# The Rytova–Keldysh potential by two routes

A point charge inside a polarisable sheet induces bound charge in the sheet, and the interaction between two such charges departs from Coulomb's law. We derive that interaction twice: first by Hankel inversion with the help of a Mellin transform, then in real space with a line of image charges. At each **Predict**, work out the step before reading on.

## The electrostatic problem

We use Gaussian units, with $e>0$ the elementary charge. A sheet of zero thickness fills the plane $z=0$. The half-space $z>0$ has dielectric constant $\varepsilon_1$ and the half-space $z<0$ has $\varepsilon_2$, both positive. The sheet responds to the in-plane electric field with a dipole moment per unit area $\mathbf P=\chi_{\rm 2D}\mathbf E_\parallel$, where $\chi_{\rm 2D}>0$ is a constant with the dimension of length. It has no polarisation normal to the plane.

A charge $e$ at the origin produces a potential $\phi(r,z)$, where $r$ is the distance from the $z$ axis. We seek $V(r)=e\phi(r,0)$, the energy of interaction with a second charge $e$ in the sheet. For two opposite charges the sign of $V$ is reversed. Define

$$\varepsilon=\frac{\varepsilon_1+\varepsilon_2}{2},\qquad r_0=2\pi\chi_{\rm 2D},\qquad \ell=\frac{r_0}{\varepsilon},\qquad x=\frac{r}{\ell}=\frac{\varepsilon r}{r_0}. \tag{1}$$

Off the plane, $\phi$ obeys Laplace's equation. We require $\phi$ and its gradient to vanish far from the charge. Because the sheet carries no normal dipole layer, $\phi$ is continuous across it. The potentials above and below therefore have the same boundary values, and uniqueness for the Dirichlet problem makes them mirror images: $\phi(r,-z)=\phi(r,z)$, even when $\varepsilon_1\ne\varepsilon_2$.

> **Predict.** The bound charge per unit area of the sheet is $-\nabla_\parallel\cdot\mathbf P$. What boundary condition does Gauss's law give, and in what combination do $\varepsilon_1$ and $\varepsilon_2$ enter it?

With $\mathbf E_\parallel=-\nabla_\parallel\phi$, the bound charge is $\chi_{\rm 2D}\nabla_\parallel^2\phi$. The jump in the normal displacement is $4\pi$ times the charge per unit area in the plane:

$$-\varepsilon_1\,\partial_z\phi\big|_{0^+}+\varepsilon_2\,\partial_z\phi\big|_{0^-}=4\pi\left[e\,\delta^2(\mathbf r)+\chi_{\rm 2D}\nabla_\parallel^2\phi\right].$$

Mirror symmetry makes the two normal derivatives equal and opposite, so the dielectric constants enter through their sum. Dividing by 2 gives

$$-\varepsilon\,\partial_z\phi-r_0\nabla_\parallel^2\phi=2\pi e\,\delta^2(\mathbf r)\qquad(z\to0^+), \tag{2}$$

where the limit is taken in the sense of distributions. Both routes start from this condition.

### The functions that will appear

For $x>0$, the Bessel function $J_0$, the Neumann function $Y_0$ and the Struve function $\mathbf H_0$ are defined by

$$J_0(x)=\sum_{k=0}^\infty\frac{(-1)^k}{(k!)^2}\left(\frac x2\right)^{2k}, \tag{3}$$

$$Y_0(x)=\frac2\pi\sum_{k=0}^\infty\frac{(-1)^k}{(k!)^2}\left(\frac x2\right)^{2k}\left[\ln\frac x2-\psi(k+1)\right], \tag{4}$$

$$\mathbf H_0(x)=\sum_{k=0}^\infty\frac{(-1)^k}{\Gamma(k+\frac32)^2}\left(\frac x2\right)^{2k+1}. \tag{5}$$

Here $\psi=\Gamma'/\Gamma$ is the digamma function, and $\psi(1)=-\gamma$, with $\gamma$ Euler's constant. The functions $J_0$ and $Y_0$ are linearly independent solutions of Bessel's equation $y''+y'/x+y=0$.

## Route A: Hankel inversion by a Mellin transform

### A1. Solve for each wave vector

Take the Fourier transform in the plane with the convention

$$\tilde f(\mathbf q)=\int f(\mathbf r)\exp(-i\mathbf q\cdot\mathbf r)\,d^2r,\qquad f(\mathbf r)=\int\tilde f(\mathbf q)\exp(i\mathbf q\cdot\mathbf r)\,\frac{d^2q}{(2\pi)^2}.$$

The operator $\nabla_\parallel^2$ becomes $-q^2$, and Laplace's equation becomes $\partial_z^2\tilde\phi=q^2\tilde\phi$.

> **Predict.** Which solution survives for $z>0$? What power of $q$ does each term on the left of (2) then carry?

Decay at large $z$ selects $\tilde\phi(q,z)=\tilde\phi(q,0)\exp(-qz)$. The normal derivative brings down one power of $q$ and the in-plane Laplacian two, so (2) reads $(\varepsilon q+r_0q^2)\,\tilde\phi(q,0)=2\pi e$. Hence

$$\tilde V(q)=\frac{2\pi e^2}{q\,(\varepsilon+r_0q)}. \tag{6}$$

The sheet replaces the constant $\varepsilon$ by $\varepsilon+r_0q$, and the two terms are equal at $q=1/\ell$.

### A2. Reduce the inversion to one integral

Carry out the inverse transform over discs of growing radius in the $\mathbf q$ plane. The angular integral is Bessel's integral, $\int_0^{2\pi}\exp(iqr\cos\theta)\,d\theta=2\pi J_0(qr)$. What remains is a Hankel transform of order zero:

$$V(r)=\frac1{2\pi}\int_0^\infty\tilde V(q)J_0(qr)\,q\,dq=e^2\int_0^\infty\frac{J_0(qr)}{\varepsilon+r_0q}\,dq.$$

The substitution $t=q\ell$ gives

$$V(r)=\frac{e^2}{r_0}F(x),\qquad F(x)=\int_0^\infty\frac{J_0(xt)}{1+t}\,dt. \tag{7}$$

Since $J_0(u)$ is bounded and its envelope falls as $u^{-1/2}$, this integral converges absolutely for $x>0$ and defines a continuous function there.

> **Predict.** The variable $x$ enters (7) through the product $xt$. Which transform with respect to $x$ will split the integral into two independent factors?

### A3. Take the Mellin transform

The Mellin transform $M(s)=\int_0^\infty x^{s-1}F(x)\,dx$ does this, because a rescaling of $x$ multiplies it by a power. Exchange the two integrations and put $u=xt$:

$$M(s)=\int_0^\infty u^{s-1}J_0(u)\,du\int_0^\infty\frac{t^{-s}}{1+t}\,dt.$$

The first factor converges absolutely for $0<\operatorname{Re}s<\frac12$ and the second for $0<\operatorname{Re}s<1$. Fubini's theorem therefore justifies the exchange in the narrower strip. There the two factors are Weber's integral and Euler's beta integral:

$$\int_0^\infty u^{s-1}J_0(u)\,du=\frac{2^{s-1}\Gamma(s/2)}{\Gamma(1-s/2)},\qquad\int_0^\infty\frac{t^{-s}}{1+t}\,dt=\frac{\pi}{\sin\pi s}.$$

The reflection formula gives $1/\Gamma(1-s/2)=\Gamma(s/2)\sin(\pi s/2)/\pi$. Together with $\sin\pi s=2\sin(\pi s/2)\cos(\pi s/2)$, it reduces the product to

$$M(s)=\frac{2^{s-2}\,\Gamma(s/2)^2}{\cos(\pi s/2)}.$$

By Stirling's formula, $|M|$ falls as a power of $|\operatorname{Im}s|$ times $\exp(-\pi|\operatorname{Im}s|)$, uniformly in any vertical strip of finite width. Thus $M$ is absolutely integrable along the line $\operatorname{Re}s=c$ with $0<c<\frac12$, and Mellin's inversion theorem gives

$$F(x)=\frac1{2\pi i}\int_{c-i\infty}^{c+i\infty}G(s)\,ds,\qquad G(s)=\frac{\Gamma(s/2)^2}{4\cos(\pi s/2)}\left(\frac x2\right)^{-s}. \tag{8}$$

> **Predict.** Locate the poles of $G$ to the left of the line and find their orders. Which of them will produce $\ln x$?

### A4. Sum the residues

The cosine gives simple poles at $s=-1,-3,-5,\dots$, and the squared gamma function gives double poles at $s=0,-2,-4,\dots$ The residue at a double pole involves the derivative of $(x/2)^{-s}$, so these poles produce the logarithm.

First we show that the line may be moved to the left without limit. The recurrence of the gamma function gives

$$G(s-2)=-\frac{x^2}{(s-2)^2}\,G(s).$$

The $n$th shift by two units therefore multiplies the modulus of the integrand by at most $x^2/(2n-c)^2$. For any fixed $x$ the product of these factors tends to zero, and the integral along the shifted line tends to zero with it. The horizontal pieces of the contour vanish through the exponential decay in $\operatorname{Im}s$. The contour runs anticlockwise, so $F$ is the sum of the residues.

At the simple pole $s=-2k-1$, the derivative of $\cos(\pi s/2)$ is $(-1)^k\pi/2$. The reflection formula gives $\Gamma(-k-\frac12)^2=\pi^2/\Gamma(k+\frac32)^2$. Hence

$$\operatorname*{Res}_{s=-2k-1}G=\frac\pi2\,\frac{(-1)^k}{\Gamma(k+\frac32)^2}\left(\frac x2\right)^{2k+1}. \tag{9}$$

At the double pole, put $s=-2k+\eta$ and expand each factor in $\eta$:

$$\Gamma(s/2)^2=\frac{4}{(k!)^2}\left[\frac1{\eta^2}+\frac{\psi(k+1)}{\eta}+O(1)\right],$$

$$\left(\frac x2\right)^{-s}=\left(\frac x2\right)^{2k}\left[1-\eta\ln\frac x2+O(\eta^2)\right],\qquad\cos\frac{\pi s}2=(-1)^k\left[1+O(\eta^2)\right].$$

The coefficient of $1/\eta$ in $G$ is

$$\operatorname*{Res}_{s=-2k}G=\frac{(-1)^k}{(k!)^2}\left(\frac x2\right)^{2k}\left[\psi(k+1)-\ln\frac x2\right]. \tag{10}$$

> **Predict.** Compare (9) and (10) with the series (4) and (5). What does each family of poles add up to, and with which sign?

The simple poles sum to $\frac\pi2\mathbf H_0(x)$ and the double poles to $-\frac\pi2Y_0(x)$. Inserting their total in (7) gives the Rytova–Keldysh potential:

$$\boxed{V(r)=\frac{\pi e^2}{2r_0}\left[\mathbf H_0\!\left(\frac{\varepsilon r}{r_0}\right)-Y_0\!\left(\frac{\varepsilon r}{r_0}\right)\right]} \tag{11}$$

## Route B: image charges and a differential equation

### B1. Find a combination with a simpler boundary condition

Return to (2) and stay in real space. The condition mixes a normal derivative with two derivatives along the plane.

> **Predict.** Use Laplace's equation to remove the in-plane derivatives. Of which function is the left side of (2) then a single normal derivative?

For $z>0$ we have $\nabla_\parallel^2\phi=-\partial_z^2\phi$. The left side of (2) becomes $-\varepsilon\,\partial_z\phi+r_0\,\partial_z^2\phi$, which is $-\partial_zw$ for

$$w=\varepsilon\phi-r_0\,\partial_z\phi.$$

Because $\varepsilon$ and $r_0$ are constants, $w$ is harmonic in the upper half-space. It vanishes at infinity and obeys the Neumann condition

$$-\partial_zw=2\pi e\,\delta^2(\mathbf r)\qquad(z\to0^+). \tag{12}$$

Try $w=e/\sqrt{r^2+z^2}$, which is harmonic for $z>0$. Its derivative $-\partial_zw=ez/(r^2+z^2)^{3/2}$ is positive, and its integral over a plane at any height $z>0$ is

$$\int_0^\infty\frac{ez}{(r^2+z^2)^{3/2}}\,2\pi r\,dr=2\pi e.$$

The part of this integral outside a radius $a$ is $2\pi ez/\sqrt{a^2+z^2}$, which tends to zero as $z\to0^+$. The whole weight thus collects at the origin, as (12) demands.

The difference between two solutions of (12) has zero normal derivative on the plane. Its even reflection is harmonic in all space and vanishes at infinity, so it is zero by Liouville's theorem. The trial function is therefore the solution, and

$$\varepsilon\phi-r_0\,\partial_z\phi=\frac{e}{\sqrt{r^2+z^2}}. \tag{13}$$

### B2. Integrate along the normal

At fixed $r$, equation (13) is an ordinary differential equation of first order in $z$.

> **Predict.** Find its integrating factor. From which end must you integrate, and what arrangement of charges does the answer describe?

The integrating factor is $\exp(-z/\ell)$:

$$\partial_z\left[\phi\exp(-z/\ell)\right]=-\frac e{r_0}\,\frac{\exp(-z/\ell)}{\sqrt{r^2+z^2}}.$$

The bracket vanishes as $z\to\infty$, so we integrate from $z$ to infinity. This excludes the growing homogeneous solution $\exp(z/\ell)$. Writing the variable of integration as $z+h$ gives

$$\phi(r,z)=\frac e{r_0}\int_0^\infty\frac{\exp(-h/\ell)}{\sqrt{r^2+(z+h)^2}}\,dh\qquad(z\ge0). \tag{14}$$

This is the vacuum potential of a line of image charge on the negative $z$ axis, with charge $(e/r_0)\exp(-h/\ell)$ per unit length at depth $h$. The total image charge is $e\ell/r_0=e/\varepsilon$. Seen from above, the sheet spreads the point charge into a tail of decay length $\ell$.

Set $z=0$ and $h=ru$. The interaction becomes a Laplace transform:

$$V(r)=\frac{e^2}{r_0}L(x),\qquad L(x)=\int_0^\infty\frac{\exp(-xu)}{\sqrt{1+u^2}}\,du. \tag{15}$$

### B3. Derive a differential equation for the integral

For $x>0$ the exponential permits differentiation under the integral sign, and each derivative inserts a factor $-u$.

> **Predict.** Which combination of $L$ and its derivatives moves the square root into the numerator? What does an integration by parts then give?

The combination is $L''+L$, which inserts $1+u^2$:

$$L''+L=\int_0^\infty\sqrt{1+u^2}\,\exp(-xu)\,du=\frac1x+\frac1x\int_0^\infty\frac{u\exp(-xu)}{\sqrt{1+u^2}}\,du.$$

The first term comes from the end point $u=0$, and the last integral is $-L'$. Thus $L$ obeys Bessel's equation with a source:

$$L''+\frac{L'}x+L=\frac1x. \tag{16}$$

To find a particular solution, call the terms of the Struve series (5) $T_k$ and write $D=d^2/dx^2+x^{-1}\,d/dx$. From $Dx^m=m^2x^{m-2}$ and $\Gamma(k+\frac32)=(k+\frac12)\Gamma(k+\frac12)$ it follows that $DT_k=-T_{k-1}$ for $k\ge1$. The first term, $T_0=2x/\pi$, gives $DT_0=2/(\pi x)$. In $(D+1)\mathbf H_0$ everything else cancels in pairs, leaving $(D+1)\mathbf H_0=2/(\pi x)$. The general solution of (16) is therefore

$$L(x)=\frac\pi2\mathbf H_0(x)+AJ_0(x)+BY_0(x). \tag{17}$$

> **Predict.** Two constants are unknown. How can the single limit $x\to0$ determine both?

### B4. Fix the constants

The limit supplies two pieces of information: the coefficient of $\ln x$ and the constant term. To extract them, integrate (15) by parts, using $\operatorname{arsinh}u$ as the antiderivative of $1/\sqrt{1+u^2}$, and put $v=xu$:

$$L(x)=\int_0^\infty\exp(-v)\operatorname{arsinh}\frac vx\,dv=-\ln x+\int_0^\infty\exp(-v)\ln\left(v+\sqrt{v^2+x^2}\right)dv.$$

For $x\le1$ the last logarithm lies between $\ln2v$ and $\ln(v+\sqrt{v^2+1})$, both of which are integrable against $\exp(-v)$. Dominated convergence lets us take $x\to0$ inside the integral. With $\int_0^\infty\exp(-v)\ln v\,dv=\Gamma'(1)=-\gamma$, we obtain

$$L(x)=-\left(\ln\frac x2+\gamma\right)+o(1).$$

In the same limit the series (3) to (5) turn (17) into

$$L(x)=A+\frac{2B}\pi\left(\ln\frac x2+\gamma\right)+o(1).$$

The logarithms agree if $B=-\pi/2$, and the constant terms then require $A=0$. Hence $L=\frac\pi2(\mathbf H_0-Y_0)$, and (15) gives

$$V(r)=\frac{\pi e^2}{2r_0}\left[\mathbf H_0\!\left(\frac{\varepsilon r}{r_0}\right)-Y_0\!\left(\frac{\varepsilon r}{r_0}\right)\right],$$

which is (11), reached without a Fourier or Mellin transform.

## Short and long distances

> **Predict.** Picture the line of image charge from a point much closer than $\ell$ to its end, and then from much farther away than $\ell$. How should $V$ depend on $r$ in each case?

Close to its end the line gives a logarithm, and from far away it acts as the point charge $e/\varepsilon$. The two routes make these statements quantitative.

For short distances, keep the poles at $s=0$ and $s=-1$ from Route A:

$$V(r)=\frac{e^2}{r_0}\left[\ln\frac{2r_0}{\varepsilon r}-\gamma+x+O(x^2\ln x)\right]. \tag{18}$$

We call the first two terms the logarithmic form. In it the surroundings contribute the additive constant $-(e^2/r_0)\ln\varepsilon$, so the leading force at short distance, $e^2/(r_0r)$, is independent of $\varepsilon$.

For long distances, use the integral of Route B. For $u>0$ we have $1-u^2/2<(1+u^2)^{-1/2}<1$. Multiplying by $\exp(-xu)$ and integrating gives $1/x-1/x^3<L<1/x$, that is,

$$\frac{e^2}{\varepsilon r}\left(1-\frac{\ell^2}{r^2}\right)<V(r)<\frac{e^2}{\varepsilon r}. \tag{19}$$

The sheet lowers the interaction at every distance. The fractional reduction is less than $(\ell/r)^2$, so $V$ tends to $e^2/(\varepsilon r)$, which is independent of $r_0$.

### A model monolayer in vacuum

As a model for an insulating monolayer such as hexagonal BN in vacuum, take $\varepsilon$ = 1 and an assumed screening length $r_0$ = 1 nm. The numbers that follow belong to this model and are not measured properties of BN. The polarisability is $\chi_{\rm 2D}$ = 0.159 nm. With $e^2$ = 1.440 eV nm, the energy scale is $e^2/r_0$ = 1.440 eV.

> **Predict.** Use (19) to bound the fraction by which $V$ falls below the bare Coulomb energy at $r$ = 10 nm.

The table gives $V$ from the closed form (11) and from numerical integration of (15), beside the two limiting forms. Energies are in eV.

| $r$ (nm) | Closed form | Image integral | Logarithmic form | $e^2/(\varepsilon r)$ |
|---|---|---|---|---|
| 0.1 | 3.61 | 3.61 | 3.48 | 14.4 |
| 1 | 1.09 | 1.09 | 0.167 | 1.44 |
| 3 | 0.447 | 0.447 | −1.42 | 0.480 |
| 10 | 0.143 | 0.143 | −3.15 | 0.144 |

At 10 nm the bound is 1.0 percent, and the computed reduction is 0.93 percent. At 0.1 nm the interaction is 25.1 percent of the bare Coulomb energy, and the logarithmic form lies 3.6 percent below $V$. The logarithmic form turns negative beyond $r=2\ell\exp(-\gamma)$ = 1.12 nm, whereas $V$ stays positive because the integrand of (15) is positive.

Near $r=\ell$ = 1 nm the interaction passes from one limiting form to the other, and neither describes it well. The plot shows $V(r)$ from (15) for $\varepsilon$ = 1 and $r_0$ = 1 nm on a logarithmic distance axis, where the logarithmic form is a straight line. At short distances $V$ approaches this line from above and lies far below the Coulomb energy $e^2/(\varepsilon r)$, which it approaches from below at long distances.

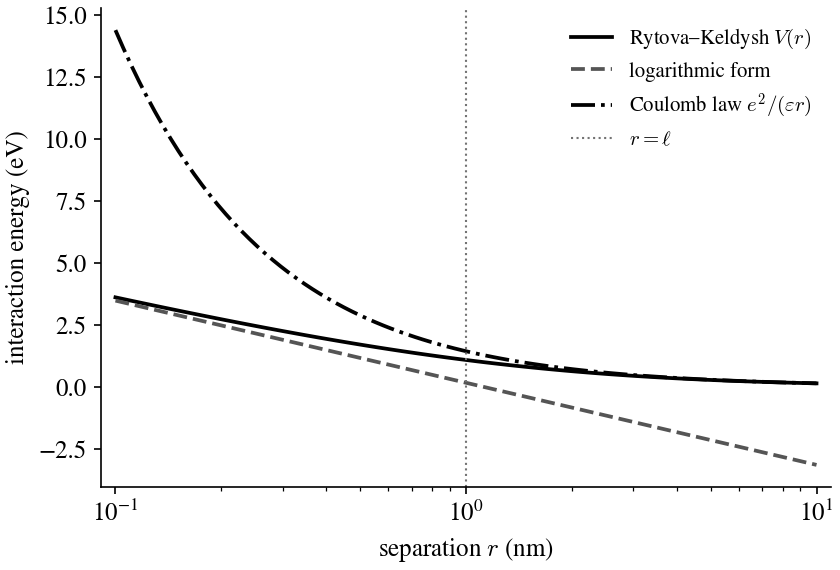

## What each route assumes

**Shared premises.** Both routes solve the same electrostatic problem. The sheet is infinite, flat and of zero thickness. Its response is static, linear, local, uniform, isotropic in the plane and without a normal component. Each half-space is a uniform isotropic dielectric that extends up to the sheet. Both charges are points in the plane, at a separation $r>0$, and the potential and field vanish at infinity. These premises are the range of validity of (11). Since both routes begin at (2), their agreement checks the solution of that problem and leaves the premises themselves untested.

**Route A** uses translation invariance to treat each wave vector separately, and isotropy to reduce the Fourier inversion to a Hankel transform. It takes $\phi$ to have a Fourier transform in the plane, in the sense of distributions. The evaluation needs a strip of $s$ in which both Mellin factors converge absolutely, the integrals of Weber and Euler, and the decay of $G$ that allows the contour to be moved. It recognises $\mathbf H_0$ and $Y_0$ by their series and makes no use of their differential equations.

**Route B** uses Laplace's equation next to the sheet to trade in-plane derivatives for normal ones. It needs constant $\varepsilon$ and $r_0$ so that $w$ is harmonic. It uses the conditions at infinity twice, once to make the Neumann solution unique and once to exclude $\exp(z/\ell)$. It recognises the special functions through their differential equations and their behaviour at small $x$, with no contour integration.

> **Predict.** Where does each route need $r_0/\varepsilon>0$? Which steps survive if the polarisability depends on $q$?

In Route A, a positive $\ell$ keeps $\varepsilon+r_0q$ from vanishing on the path of integration. In Route B, it makes the image density decay with depth, so that (14) converges.

If $\chi_{\rm 2D}$ is replaced by a function $\chi_{\rm 2D}(q)$, step A1 goes through unchanged and gives (6) with $r_0=2\pi\chi_{\rm 2D}(q)$. The Hankel integral of that $\tilde V(q)$ still gives $V(r)$ wherever it converges. The reduction to the kernel $1/(1+t)$ in (7) uses a constant $r_0$, and so does the first-order equation (13). In both routes, therefore, the Struve–Neumann form rests on the local response of the sheet.